# Rayleigh cross section of a gas with the King factor: limits and scaling

## Premises and conventions

Light of vacuum wavelength $\lambda$, wavenumber $k=2\pi/\lambda$ and time dependence $e^{-i\omega t}$ induces in a molecule the dipole $\mathbf p=4\pi\varepsilon_0\mathsf A\mathbf E$ (SI units). The polarizability tensor $\mathsf A$ thus has the dimension of a volume. We start from four premises.

1. $\mathsf A$ is real, symmetric and independent of the field strength.
2. The molecule radiates as a point dipole in vacuum, and its own radiation does not act back on it.
3. Orientations are classical and frozen during scattering. Positions and orientations are uniformly distributed and independent from molecule to molecule.
4. Molecules at number density $N$ give the gas a refractive index $n$ that obeys the Lorentz–Lorenz law, each being driven by the Lorentz local field.

The principal values $a_1,a_2,a_3$ of $\mathsf A$ define the mean polarizability $a$ and the anisotropy $\gamma\ge0$:

$$a=\tfrac13(a_1+a_2+a_3),\qquad \gamma^2=\tfrac12\left[(a_1-a_2)^2+(a_2-a_3)^2+(a_3-a_1)^2\right].$$

It follows that $\operatorname{Tr}\mathsf A^2=3a^2+\tfrac23\gamma^2$. We write $g=\gamma/|a|$ for the relative anisotropy.

## The cross section

The dipole radiates the power $\omega^4|\mathbf p|^2/(12\pi\varepsilon_0c^3)$, and the incident intensity is $\varepsilon_0c|\mathbf E|^2/2$. For a unit polarization vector $\mathbf e$ their ratio is $(8\pi/3)k^4|\mathsf A\mathbf e|^2$. Averaging over orientations replaces $|\mathsf A\mathbf e|^2$ by $\tfrac13\operatorname{Tr}\mathsf A^2$, so the cross section per molecule is

$$\sigma=\frac{8\pi}{9}k^4\sum_j a_j^2=\frac{8\pi}{3}k^4a^2F_K,\qquad F_K=1+\frac{2\gamma^2}{9a^2}.\tag{1}$$

$F_K$ is the King factor. The Lorentz–Lorenz law reads

$$\eta\equiv\frac{n^2-1}{n^2+2}=\frac{4\pi}{3}Na,\tag{2}$$

and eliminating $a$, taken to be nonzero, gives

$$\sigma=\frac{24\pi^3}{\lambda^4N^2}\left(\frac{n^2-1}{n^2+2}\right)^2F_K.\tag{3}$$

The King factor can be expressed through the polarization of the scattered light. In laboratory axes, isotropy and the symmetry of $\mathsf A$ require

$$\langle A_{ij}A_{lm}\rangle=c_1\delta_{ij}\delta_{lm}+c_2(\delta_{il}\delta_{jm}+\delta_{im}\delta_{jl}).$$

The two contractions give $9c_1+6c_2=9a^2$ and $3c_1+12c_2=3a^2+\tfrac23\gamma^2$. A diagonal element therefore has the mean square $a^2+4\gamma^2/45$, and an off-diagonal element $\gamma^2/15$.

Let natural (unpolarized) light travel along $x$ and be observed along $y$. The depolarization ratio $\rho$ is the scattered intensity polarized along $x$ divided by that polarized along $z$:

$$\rho=\frac{\langle A_{xy}^2\rangle+\langle A_{xz}^2\rangle}{\langle A_{zy}^2\rangle+\langle A_{zz}^2\rangle}=\frac{6\gamma^2}{45a^2+7\gamma^2},\qquad F_K=\frac{6+3\rho}{6-7\rho}.\tag{4}$$

The second relation follows on inserting $g^2=45\rho/(6-7\rho)$ into (1).

## Dimensional analysis

The scattered amplitude is linear in $\mathsf A$, so $\sigma$ contains a factor $a^2$ of dimension length to the sixth power. For a point dipole the remaining length is $\lambda$, and an area then requires the factor $k^4$. This argument leaves open a function of the ratios of the principal values, which (1) identifies as $8\pi F_K/3$.

At fixed $\mathsf A$, halving the wavelength multiplies $\sigma$ by 16. Multiplying all principal values by a common factor multiplies $\sigma$ by its square and leaves $F_K$ and $\rho$ unchanged.

Besides $g$, the quantities already introduced form the dimensionless groups $Na$ and $k^3a$. A resonance wavelength, a molecular length $d$ and a path length $L$ add three more: the ratio of that wavelength to $\lambda$, the size parameter $kd$ and the optical depth $N\sigma L$.

## A model for CO₂ at 633 nm

We represent CO₂ by a model molecule with one symmetry axis, so that the principal values are $a_\parallel,a_\perp,a_\perp$ and $\gamma=|a_\parallel-a_\perp|$. Each principal direction is an undamped oscillator with resonance wavenumber $k_j=2\pi/\lambda_j$ and a common strength $\ell$, which is a length:

$$a_j=\frac{\ell}{k_j^2-k^2}=\frac{a_{j0}}{1-\lambda_j^2/\lambda^2},\qquad a_{j0}=\frac{\ell}{k_j^2}.\tag{5}$$

The assumed parameters are the static values $a_{\parallel0}$ = 4 Å³ and $a_{\perp0}$ = 2 Å³ and the resonance wavelength $\lambda_\parallel$ = 100 nm. They fix $\ell$ = 1.58 × 10⁻¹⁴ m and $\lambda_\perp$ = 70.7 nm. All numerical results below belong to this model.

The gas is ideal, $N=P/(k_BT)$, at pressure $P$ = 100000 Pa and temperature $T$ = 300 K. At $\lambda$ = 633 nm, equations (2) to (5) give:

| Quantity | Model value |
|---|---|
| $a$ | 2.72 Å³ |
| $\gamma$ | 2.08 Å³ |
| $\rho$ | 0.0714 |
| $F_K$ | 1.130 |
| $N$ | 2.41 × 10²⁵ m⁻³ |
| $n-1$ | 4.12 × 10⁻⁴ |
| $\sigma$ | 6.79 × 10⁻²⁷ cm² |

## Anisotropy

**Small $g$.** The correction to the isotropic cross section is quadratic, $F_K-1=2g^2/9$. Expanding (4) gives

$$\rho=\frac{2g^2}{15}\left[1-\frac{7g^2}{45}+O(g^4)\right],\qquad F_K=1+\frac53\rho+\frac{35}{18}\rho^2+O(\rho^3).$$

**Large $g$.** The anisotropic part dominates and the depolarization saturates:

$$\sigma=\frac{16\pi}{27}k^4\gamma^2\left(1+\frac{9}{2g^2}\right),\qquad \rho=\frac67\left[1-\frac{45}{7g^2}+O(g^{-4})\right].$$

**Crossover.** The two parts of (1) are equal at $g=3/\sqrt2$, where $F_K=2$ and $\rho=6/17$.

The identity $\gamma^2=9a^2-3(a_1a_2+a_2a_3+a_3a_1)$ restricts the accessible range. If no two principal values have opposite signs, then $g\le3$, and hence $F_K\le3$ and $\rho\le\tfrac12$. Equality holds for a molecule polarizable along a single direction. Reaching $g>3$ requires principal values of opposite sign.

The model has $g$ = 0.764, below the crossover. Omitting its King factor lowers $\sigma$ by 11.5 %. The linear form $1+5\rho/3$ gives 1.119 in place of 1.130.

## Density

The factor $N^{-2}$ in (3) cancels against $\eta^2\propto N^2$, so $\sigma$ is independent of density. For this cancellation $n$ and $N$ must refer to the same state of the gas.

**Small $\eta$.** Expanding (2) gives $\eta=\tfrac23(n-1)\left[1-\tfrac16(n-1)+\dots\right]$, and therefore

$$\sigma=\frac{32\pi^3(n-1)^2}{3\lambda^4N^2}F_K\left[1-\frac{n-1}{3}+O\big((n-1)^2\big)\right].$$

**Large $n$.** For $a>0$, equation (2) gives $\eta=1-3/n^2+O(n^{-4})$. Within premise 4 the index diverges as $N$ approaches $3/(4\pi a)$, while (3) continues to return the single-molecule value (1).

**Crossover.** The denominator of $\eta$ is $3+(n^2-1)$, and its two terms are equal at $n=2$, or $\eta=\tfrac12$. For the model this corresponds to $N$ = 4.39 × 10²⁸ m⁻³, which is 1820 times the chosen density.

## Wavelength

Inserting (5) into (1) gives, away from the resonances,

$$\sigma=\frac{8\pi}{9}\ell^2\sum_j\left(\frac{k^2}{k_j^2-k^2}\right)^2,$$

where the sum counts the perpendicular direction twice.

**Long wavelengths.** Expansion in $\lambda_j^2/\lambda^2$ gives

$$\sigma=\frac{8\pi}{9}k^4\sum_ja_{j0}^2\left[1+\frac{2\Lambda^2}{\lambda^2}+O(\lambda^{-4})\right],\qquad \Lambda^2=\frac{\sum_ja_{j0}^2\lambda_j^2}{\sum_ja_{j0}^2}.$$

The local exponent $-d\ln\sigma/d\ln\lambda$ is then $4+4\Lambda^2/\lambda^2$ to this order. The model has $\Lambda$ = 91.3 nm, which makes the exponent 4.08 at 633 nm.

**Short wavelengths.** For $k\gg k_j$, with the point-dipole premise retained, every principal value tends to $-\ell/k^2$. This cancels the factor $k^4$ and leaves a plateau:

$$\sigma=\frac{8\pi}{3}\ell^2\left[1+\frac{2(k_\parallel^2+2k_\perp^2)}{3k^2}+O(k^{-4})\right].$$

**Crossover.** The two leading terms meet at $\lambda_\times=[(\lambda_\parallel^4+2\lambda_\perp^4)/3]^{1/4}$, between the resonances. In the model $\lambda_\times$ = 84.1 nm, and the plateau lies at 2.09 × 10⁻²³ cm².

The King factor also depends on wavelength. Putting $a$ and $\gamma$ over a common denominator gives

$$g=\frac{k_\perp^2-k_\parallel^2}{|k_a^2-k^2|},\qquad k_a^2=\frac{k_\perp^2+2k_\parallel^2}{3}.$$

At long wavelengths $F_K-1$ exceeds its static value, 0.125 in the model, by the factor $1+2k^2/k_a^2+\dots$. At short wavelengths it falls as $k^{-4}$, because the three oscillators have the same strength.

At $k=k_a$, a wavelength of 86.6 nm in the model, $a_\parallel$ and $a_\perp$ have opposite signs and $a$ vanishes. This realizes the large-$g$ limit, with $n=1$ and $\rho=6/7$. The divergence of $F_K$ compensates the zero of $\eta^2$ in (3), and the cross section keeps the finite value $16\pi k^4\gamma^2/27$.

The depolarization ratio $\rho$ of the model is plotted against wavelength, with the resonances held at $\lambda_\perp$ = 70.7 nm and $\lambda_\parallel$ = 100 nm. It stays finite at both poles of (5), reaches $6/7$ at 86.6 nm, and exceeds $\tfrac12$ only within the interval between the resonances, where $a_\parallel$ and $a_\perp$ have opposite signs. It approaches the static value 0.0690 at long wavelengths and falls to zero at short wavelengths, where the molecule responds isotropically.

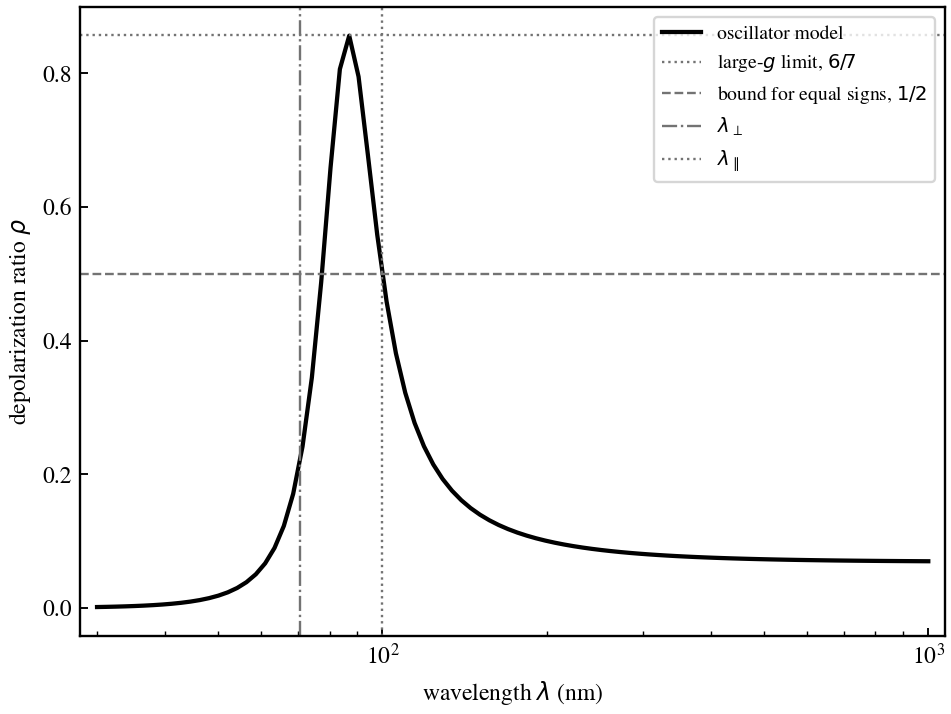

## Radiation reaction

To include the action of the radiated field on the molecule, we relax premises 1 and 2 and replace $a_j$ by a complex $\tilde a_j$ with $\operatorname{Re}(1/\tilde a_j)=1/a_j$. For a scatterer without absorption the optical theorem requires

$$4\pi k\operatorname{Im}\tilde a_j=\frac{8\pi}{3}k^4|\tilde a_j|^2.$$

This fixes $\operatorname{Im}(1/\tilde a_j)=-2k^3/3$. Using $|\tilde a_j|^2$ in the sum in (1) then gives

$$\tilde a_j=\frac{a_j}{1-i\xi_j},\qquad \xi_j=\frac23k^3a_j,\qquad \sigma=\frac{\lambda^2}{2\pi}\sum_j\frac{\xi_j^2}{1+\xi_j^2}.$$

**Small $\xi_j$.** Equation (1) is recovered with the relative correction $-\overline{\xi^2}$, where $\overline{\xi^2}=\sum_ja_j^2\xi_j^2/\sum_ja_j^2$.

**Large $\xi_j$.** Direction $j$ contributes $(\lambda^2/2\pi)(1-\xi_j^{-2}+\dots)$, whose leading term is independent of the polarizability. The total cannot exceed $3\lambda^2/(2\pi)$, so the poles of (5) no longer make $\sigma$ diverge.

**Crossover.** The regimes meet at $|\xi_j|=1$. Near the parallel resonance $\xi_\parallel\simeq\ell k_\parallel^2/[3(k_\parallel-k)]$. For $\ell k_\parallel\ll1$ the crossover is therefore at the fractional detuning $|k-k_\parallel|/k_\parallel=\ell k_\parallel/3$, which is 3.31 × 10⁻⁷ in the model.

## Molecular size

To relax the point-dipole premise, we split the molecule into two halves of polarizability $\mathsf A/2$, a distance $d$ apart along its axis. Each half is taken to be driven by the incident wave alone. Let $s=kd$, and let $\mu_i$ and $\mu_s$ be the cosines of the angles that the incident and scattered directions make with the axis. Interference multiplies the intensity by $\tfrac12\left[1+\cos\big(s(\mu_s-\mu_i)\big)\right]$.

Summed over polarizations, the point-dipole pattern is proportional to $\operatorname{Tr}(\Pi_s\mathsf A\Pi_i\mathsf A)$, where $\Pi_i$ and $\Pi_s$ project onto the planes transverse to the two directions. Its average over their relative azimuth about the axis is

$$\tfrac{16}{9}\left[a_\parallel^2w_\parallel(\mu_i)w_\parallel(\mu_s)+2a_\perp^2w_\perp(\mu_i)w_\perp(\mu_s)\right],$$

with $w_\parallel=\tfrac34(1-\mu^2)$ and $w_\perp=\tfrac38(1+\mu^2)$. Both weights are even and integrate to one over $-1\le\mu\le1$. Integration over both cosines gives, at fixed $\mathsf A$,

$$\frac{\sigma(s)}{\sigma(0)}=\frac12+\frac{a_\parallel^2W_\parallel^2+2a_\perp^2W_\perp^2}{2(a_\parallel^2+2a_\perp^2)},\qquad W_j=\int_{-1}^{1}w_j(\mu)\cos(s\mu)\,d\mu.$$

**Small $s$.** Expanding the cosine gives $W_\parallel\simeq1-s^2/10$ and $W_\perp\simeq1-s^2/5$, so

$$\frac{\sigma(s)}{\sigma(0)}=1-Cs^2+O(s^4),\qquad C=\frac{a_\parallel^2+4a_\perp^2}{10(a_\parallel^2+2a_\perp^2)}.$$

**Large $s$.** Integration by parts gives $W_\perp=3\sin s/(2s)+O(s^{-2})$ and $W_\parallel=O(s^{-2})$, so

$$\frac{\sigma(s)}{\sigma(0)}=\frac12+\frac{9a_\perp^2}{4(a_\parallel^2+2a_\perp^2)}\frac{\sin^2s}{s^2}+O(s^{-3}).$$

In this limit the halves add in intensity, each contributing a quarter of $\sigma(0)$.

**Crossover.** The small-$s$ form reaches $\tfrac12$ at $s=(2C)^{-1/2}$. The model has $C$ = 0.133, and an assumed separation $d$ = 0.2 nm gives $s$ = 0.00199.

## Path length

For $\eta\ll1$ we assume that each molecule scatters the direct beam once and that the powers which the molecules remove from the beam inside the gas add.

By the Beer–Lambert law, a path $L$ then removes the fraction $1-e^{-\tau}$ from the direct beam, with $\tau=N\sigma L$.

**Small $\tau$.** The fraction removed is $\tau(1-\tau/2+\dots)$ and inherits the scaling of $\sigma$.

**Large $\tau$.** The fraction approaches one, with the remainder $e^{-\tau}$. The King factor enters this exponent, so the transmission is that of an isotropic gas with the same $a$ and $N$, raised to the power $F_K$.

**Crossover.** The optical depth is one at $L=1/(N\sigma)$, which scales as $T\lambda^4/(Pa^2F_K)$ and equals 6.10 × 10⁴ m for the model.

## The regimes at 633 nm

For the model gas and a path $L$ = 1 m, the groups and their leading relative corrections are:

| Group | Model value | Crossover | Limiting form | Relative correction |
|---|---|---|---|---|
| $g$ | 0.764 | 2.12 | isotropic molecule | $2g^2/9$ = 0.130 |
| $\lambda_\times/\lambda$ | 0.133 | 1 | static polarizabilities | $2\Lambda^2/\lambda^2$ = 0.0416 |
| $\eta$ | 2.75 × 10⁻⁴ | 1/2 | $\sigma\propto(n-1)^2/N^2$ | $-(n-1)/3$ = −1.37 × 10⁻⁴ |
| $\tau$ | 1.64 × 10⁻⁵ | 1 | fraction removed equal to $\tau$ | $-\tau/2$ = −8.19 × 10⁻⁶ |
| $s$ | 0.00199 | 1.94 | point dipole | $-Cs^2$ = −5.23 × 10⁻⁷ |
| $\xi_\parallel$ | 2.67 × 10⁻⁹ | 1 | no radiation reaction | $-\overline{\xi^2}$ = −5.38 × 10⁻¹⁸ |

Every group lies below its crossover, and the corrections decrease in magnitude down the table. The King factor is the largest correction for this model and dispersion the second, each exceeding any of the other four by more than a factor of a hundred.